\section*{Breakdown order in a ramped two-layer stack: a one-node model}

\subsection*{Premises}

I take a planar stack with an interlayer (index 1) on the substrate and a high-$k$ layer (index 2) under the gate. Layer $i$ has thickness $t_i$, relative permittivity $k_i$ and a sharp breakdown field $E_{bi}$: it insulates until its field reaches $E_{bi}$ and fails at that moment. The stack is initially uncharged, and the electrodes are ideal conductors with zero flat-band voltage. The substrate is grounded, and an ideal source raises the gate voltage $V$ from zero at a constant rate $r$.

I treat the interface as one equipotential node, whose potential $\phi$ is the single unknown. The layer voltages are $u_1=\phi$ and $u_2=V-\phi$. Each layer has a capacitance per area and a failure voltage
\begin{equation}
c_i=\frac{\varepsilon_0k_i}{t_i},\qquad U_i=E_{bi}t_i .
\label{eq:elements}
\end{equation}
A failed layer keeps its capacitance and acquires a uniform conductance $g$ per area. The stack has failed when both layers have.

\subsection*{First failure}

The charge per area on the node is
\begin{equation}
q=c_1\phi+c_2(\phi-V).
\label{eq:charge}
\end{equation}
While both layers insulate, $q=0$, so $u_1=aV$ and $u_2=(1-a)V$ with $a=c_2/(c_1+c_2)$. The intact divider would bring layers 1 and 2 to their thresholds at the gate voltages
\begin{equation}
V_1=c_1U_1\left(\frac1{c_1}+\frac1{c_2}\right),\qquad
V_2=c_2U_2\left(\frac1{c_1}+\frac1{c_2}\right).
\label{eq:first}
\end{equation}
The interlayer therefore fails first if $c_1U_1<c_2U_2$. I follow this case; the opposite one results from exchanging the indices, which turns $a$ into $1-a$.

\subsection*{Second failure}

Let $s$ be the time since the first failure, so that $V=V_1+rs$. The node now leaks according to $dq/ds=-g\phi$, and Eq.~\eqref{eq:charge} gives
\begin{equation}
(c_1+c_2)\frac{d\phi}{ds}=c_2r-g\phi,\qquad \phi(0)=U_1 .
\end{equation}
I define the relaxation time $\tau=(c_1+c_2)/g$, the scaled time $x=s/\tau$, and the voltage $\delta=r\tau$ that the ramp adds in one relaxation time. The solution is $\phi=a\delta+(U_1-a\delta)e^{-x}$, hence
\begin{equation}
u_2=V_1+\delta x-a\delta-(U_1-a\delta)e^{-x}.
\end{equation}
I assume $a\delta<U_1$. Then $u_2$ rises monotonically from $c_1U_1/c_2<U_2$ and crosses $U_2$ once, at a gate voltage $V_f=V_1+\delta x$. With $w=(V_f-U_2-a\delta)/\delta$, the crossing condition becomes $we^w=z$, so that
\begin{equation}
V_f=U_2+a\delta+\delta\,W(z),\qquad
z=\frac{U_1-a\delta}{\delta}\exp\frac{V_1-U_2-a\delta}{\delta},
\label{eq:lambert}
\end{equation}
where $W$ is the principal branch of the Lambert function.

A failed layer that acts as a short circuit corresponds to $\delta\to0$. There are three cases:
\begin{itemize}
\item For $V_1>U_2$, $z\to\infty$, and $W(z)/\ln z\to1$ gives $\delta W\to V_1-U_2$. Thus $V_f\to V_1$: the second layer fails with no further rise of the ramp, which is what I mean by ``at once''.
\item For $V_1=U_2$, $z$ grows as $1/\delta$ and $\delta W\to0$, so again $V_f\to V_1$.
\item For $V_1<U_2$, $z\to0$ and $V_f\to U_2$: the second layer survives the first failure.
\end{itemize}
Since $V_i>U_i$, both orders of failure combine into one stack breakdown voltage,
\begin{equation}
V_{BD}=\lim_{\delta\to0}V_f=\max\left[U_1,\;U_2,\;\min(V_1,V_2)\right].
\label{eq:vbd}
\end{equation}

\subsection*{Comparison with the general statement}

For uniform layers with an uncharged interface, Gauss's law requires $k_1E_1=k_2E_2$. Together with $V=E_1t_1+E_2t_2$ this gives $E_1=V/(t_1+t_2k_1/k_2)$, which equals the node model's $u_1/t_1$. By Eq.~\eqref{eq:elements}, $c_iU_i=\varepsilon_0k_iE_{bi}$, so the thicknesses drop out of the order criterion. The interlayer fails first if
\begin{equation}
\frac{E_{b1}}{E_{b2}}<\frac{k_2}{k_1}.
\end{equation}
With the interlayer shorted, the high-$k$ field is $V/t_2$. The high-$k$ layer fails at once if
\begin{equation}
E_{b1}\left(t_1+t_2\frac{k_1}{k_2}\right)\ge E_{b2}t_2 ,
\end{equation}
and otherwise survives until $V=E_{b2}t_2$. This inequality is $V_1\ge U_2$, so the one-node model reproduces the general statement in the limit $\delta\to0$. Instant failure started by the interlayer occupies the window
\begin{equation}
\frac{k_1}{k_2}<\frac{E_{b2}}{E_{b1}}\le\frac{k_1}{k_2}+\frac{t_1}{t_2}.
\label{eq:window}
\end{equation}

The voltage source is a necessary premise. As the interlayer shorts, the gate charge per area $c_2u_2$ rises from $c_1U_1$ to $c_2V_1$, and the source supplies the difference $c_2U_1$. If I disconnect the gate at the first failure, that charge is conserved, $u_2$ stays below $U_2$, and the high-$k$ layer survives.

\subsection*{Numbers}

I use the geometry of 3 nm SiO$_2$ under 10 nm Ta$_2$O$_5$, with assumed parameters $k_1=4$, $k_2=25$, $E_{b1}=10$ MV/cm and $\delta=10$ mV, and the four assumed values $E_{b2}=1$, 1.5, 4 and 6 MV/cm. The results belong to this model, not to the two materials.

The interlayer has $U_1=3$ V and $V_1=4.60$ V. When it fails first and shorts, the high-$k$ field jumps from 1.60 to 4.60 MV/cm. These two fields are the edges of the window \eqref{eq:window} for $E_{b2}$. The table lists $V_2$ from Eq.~\eqref{eq:first}, $V_{BD}$ from Eq.~\eqref{eq:vbd} and $V_f$ from Eq.~\eqref{eq:lambert}, with the indices exchanged in the first two rows.

\begin{center}
\begin{tabular}{cccllcc}
\hline
$E_{b2}$ (MV/cm) & $U_2$ (V) & $V_2$ (V) & first to fail & other layer & $V_{BD}$ (V) & $V_f$ (V)\\
\hline
1 & 1.0 & 2.875 & high-$k$ & survives & 3.000 & 3.003 \\
1.5 & 1.5 & 4.312 & high-$k$ & fails at once & 4.312 & 4.314 \\
4 & 4.0 & 11.500 & interlayer & fails at once & 4.600 & 4.616 \\
6 & 6.0 & 17.250 & interlayer & survives & 6.000 & 6.007 \\
\hline
\end{tabular}
\end{center}

The finite conductance raises the failure voltage above $V_{BD}$ in each row, with a largest shift of 16 mV. In the third row the stack fails at $V_1$, which does not depend on $E_{b2}$. In the fourth the high-$k$ layer outlasts the interlayer by 1.40 V of ramp for $\delta\to0$, and the stack fails at $E_{b2}t_2$, which does not depend on $E_{b1}$.

Equation~\eqref{eq:vbd} joins the four cases of the table into one curve, plotted against $E_{b2}$ for the same stack with $E_{b1}=10$ MV/cm, together with the voltage of the first failure and the four values of $V_f$ for $\delta=10$ mV. As $E_{b2}$ rises, $V_{BD}$ follows $U_1$, $V_2$, $V_1$ and $U_2$ in turn; the other layer fails at once where the two curves coincide and survives the first failure where they part. The plateau at $V_1=4.60$ V, between the lines at 1.60 and 4.60 MV/cm, is the window \eqref{eq:window}.

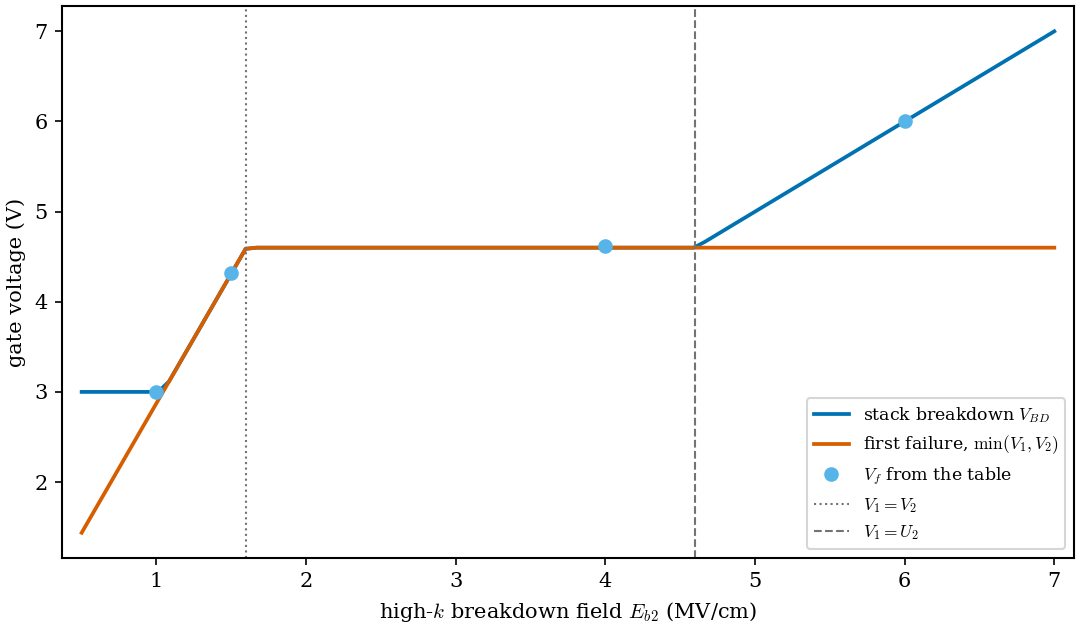

